## Counting sublattices by the Hermite normal form

Let a lattice $\Lambda$ have primitive vectors $\mathbf a_1,\mathbf a_2,\mathbf a_3$, and label its points $\mathbf r=\sum_i x_i\mathbf a_i$ by integer columns $\mathbf x$. A sublattice $\Lambda'$ is generated by the columns of a nonsingular integer matrix $M$. Its index $n=|\det M|$ is the number of cosets of $\Lambda'$ in $\Lambda$, equal to the number of points of $\Lambda$ per primitive cell of $\Lambda'$. Two matrices generate the same sublattice when the columns of each are integer combinations of those of the other, that is, when $M'=MU$ with $U$ integer and $\det U=\pm1$. We count sublattices as sets of points, so distinct rotated copies count separately.

### The general count

Exchanging columns, reversing the sign of a column and adding an integer multiple of one column to another preserve the sublattice. With these operations, Euclid's algorithm leaves a single nonzero entry in the first row, placed in column 1. Applied to columns 2 and 3, it then clears the last entry of the second row. After making the diagonal positive, we use column 2 to reduce $h_{21}$ modulo $h_{22}$, and column 3 to reduce $h_{31}$ and $h_{32}$ modulo $h_{33}$. The result is the Hermite normal form

$$
H=\begin{pmatrix}h_{11}&0&0\\h_{21}&h_{22}&0\\h_{31}&h_{32}&h_{33}\end{pmatrix},\qquad
h_{11}h_{22}h_{33}=n,
$$

with $0\le h_{21}<h_{22}$ and $0\le h_{31},h_{32}<h_{33}$.

This form is unique. The sublattice fixes the diagonal: $h_{11}$ is its least positive $x_1$, $h_{22}$ its least positive $x_2$ with $x_1=0$, and $h_{33}$ its least positive $x_3$ with $x_1=x_2=0$. Corresponding columns of two normal forms therefore differ by a sublattice vector $(0,\delta_2,\delta_3)$ with $|\delta_2|<h_{22}$ and $|\delta_3|<h_{33}$. Minimality forces first $\delta_2=0$ and then $\delta_3=0$.

Each diagonal thus contributes $h_{22}h_{33}^2$ sublattices. In two dimensions the same argument leaves $h_{22}$ choices of the single off-diagonal entry. Let $\sigma(n)$ be the sum of the positive divisors of $n$. Grouping the three-dimensional terms by $d=h_{22}h_{33}$, so that $h_{22}h_{33}^2=d\,h_{33}$ with $h_{33}$ a divisor of $d$, gives

$$
N_2(n)=\sigma(n),\qquad
N_3(n)=\sum_{h_{11}h_{22}h_{33}=n}h_{22}h_{33}^2=\sum_{d\mid n}d\,\sigma(d). \tag{1}
$$

| $n$ | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|
| $N_2$ | 1 | 3 | 4 | 7 | 6 | 12 |
| $N_3$ | 1 | 7 | 13 | 35 | 31 | 91 |

### Two-site magnetic cells of MnO

The Mn sites of rock-salt MnO form a face-centred cubic lattice of cube edge $a$, with

$$
\mathbf a_1=\tfrac a2(0,1,1),\quad \mathbf a_2=\tfrac a2(1,0,1),\quad \mathbf a_3=\tfrac a2(1,1,0).
$$

The reciprocal vectors, defined by $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$, are $(-1,1,1)$, $(1,-1,1)$ and $(1,1,-1)$ in units of $2\pi/a$. As a model, put a collinear spin $s=\pm1$ on each site of the undistorted lattice. The magnetic lattice $\Lambda'$ consists of the translations that preserve the pattern without spin reversal.

The smallest antiferromagnetic cell has $n=2$, with $s=+1$ on $\Lambda'$ and $s=-1$ on the other coset. Two vectors of that coset add to a vector of $\Lambda'$, so $s(\mathbf r+\mathbf r')=s(\mathbf r)s(\mathbf r')$. The three signs $s(\mathbf a_i)=(-1)^{p_i}$ therefore determine the pattern:

$$
s(\mathbf r)=(-1)^{\mathbf p\cdot\mathbf x}=e^{i\mathbf k\cdot\mathbf r},\qquad
\mathbf k=\tfrac12\sum_i p_i\mathbf b_i,\qquad p_i\in\{0,1\}.
$$

The choice $\mathbf p=0$ is the ferromagnet. Every other choice defines a different sublattice of index 2 by the condition that $\mathbf p\cdot\mathbf x$ be even. There are thus $2^3-1=7$ sublattices, counted without a normal form.

A normal form of determinant 2 belongs to $\mathbf p$ when each of its columns satisfies this parity condition:

| $(h_{11},h_{22},h_{33})$ | $(h_{21},h_{31},h_{32})$ | $\mathbf p$ | $\mathbf k$ in units of $2\pi/a$ | Type |
|---|---|---|---|---|
| (2,1,1) | (0,0,0) | (1,0,0) | $(-\frac12,\frac12,\frac12)$ | II |
| (1,2,1) | (0,0,0) | (0,1,0) | $(\frac12,-\frac12,\frac12)$ | II |
| (1,2,1) | (1,0,0) | (1,1,0) | $(0,0,1)$ | I |
| (1,1,2) | (0,0,0) | (0,0,1) | $(\frac12,\frac12,-\frac12)$ | II |
| (1,1,2) | (0,1,0) | (1,0,1) | $(0,1,0)$ | I |
| (1,1,2) | (0,0,1) | (0,1,1) | $(1,0,0)$ | I |
| (1,1,2) | (0,1,1) | (1,1,1) | $(\frac12,\frac12,\frac12)$ | II |

The three diagonals contribute $1+2+4=7$, as Eq. (1) requires. Type I denotes ferromagnetic $\{100\}$ sheets of alternating sign, and type II denotes alternating $\{111\}$ sheets. Cubic rotations permute the three cube axes and the four body diagonals, so the seven sublattices form two symmetry classes.

MnO is listed as type II (Wagner 2007) below its Néel temperature, whose compiled value is 118 K (Fischer 2009). In the model this order has four possible magnetic lattices, one per body diagonal.

For the last row of the table, the basis $\mathbf a_2+\mathbf a_3$, $\mathbf a_1+\mathbf a_3$, $\mathbf a_1+\mathbf a_2$ spans a rhombohedral cell with edge $\sqrt{3/2}\,a$, angle $\arccos(5/6)$ = 33.6° and volume $a^3/2$. Its reduction, with $\det U=1$, is

$$
MU=\begin{pmatrix}0&1&1\\1&0&1\\1&1&0\end{pmatrix}
\begin{pmatrix}0&1&1\\1&0&1\\0&0&-1\end{pmatrix}
=\begin{pmatrix}1&0&0\\0&1&0\\1&1&2\end{pmatrix}=H.
$$

### Comparison at higher index

The sign argument extends to larger cells. A sublattice of index $n$ is the kernel of a homomorphism from $\mathbb Z^3$ onto an abelian group of order $n$. Maps onto a given group share a kernel when they differ by an automorphism of that group, and conversely.

For prime $n$ there are $n^3-1$ maps onto $\mathbb Z_n$ and $n-1$ automorphisms, so

$$
N_3(n)=\frac{n^3-1}{n-1}=1+n+n^2=1+n\,\sigma(n).
$$

For $n=4$, the group $\mathbb Z_4$ admits $4^3-2^3$ surjections and 2 automorphisms, giving 28 sublattices. The group $\mathbb Z_2\times\mathbb Z_2$ admits $7\cdot6$ surjections, the ordered pairs of distinct nonzero $\mathbf p$, and 6 automorphisms, giving 7 more. The total is 35. For $n=6$, the factors of $\mathbb Z_6\cong\mathbb Z_2\times\mathbb Z_3$ are chosen independently, giving $N_3(2)N_3(3)$ = 91. Each of these counts agrees with Eq. (1).

The number of sublattices given by Eq. (1) is plotted on a logarithmic scale against the index, for $2\le n\le 12$ in two and three dimensions. At prime $n$ the counts lie on the curves $1+n$ and $1+n+n^2$, respectively. At composite $n$ the additional divisors lift them above these curves, so neither count grows monotonically.

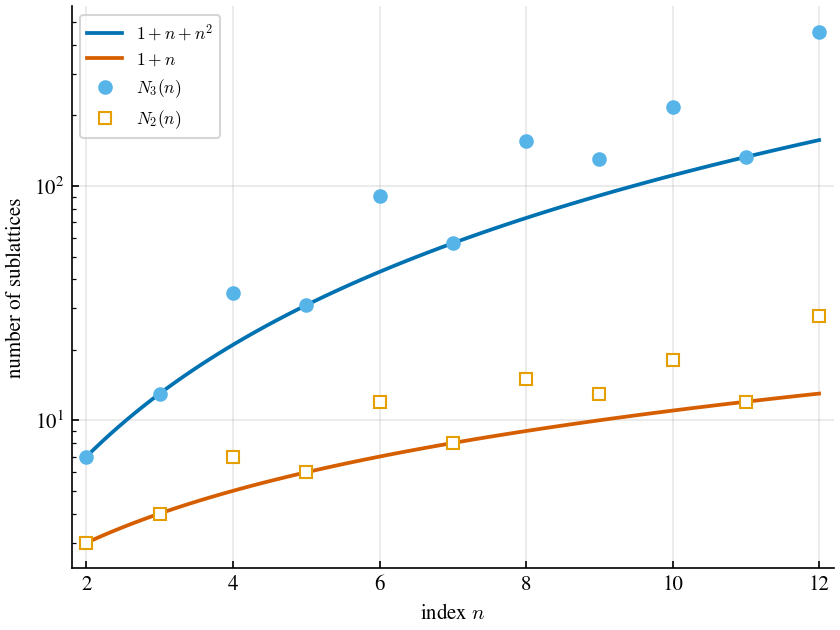

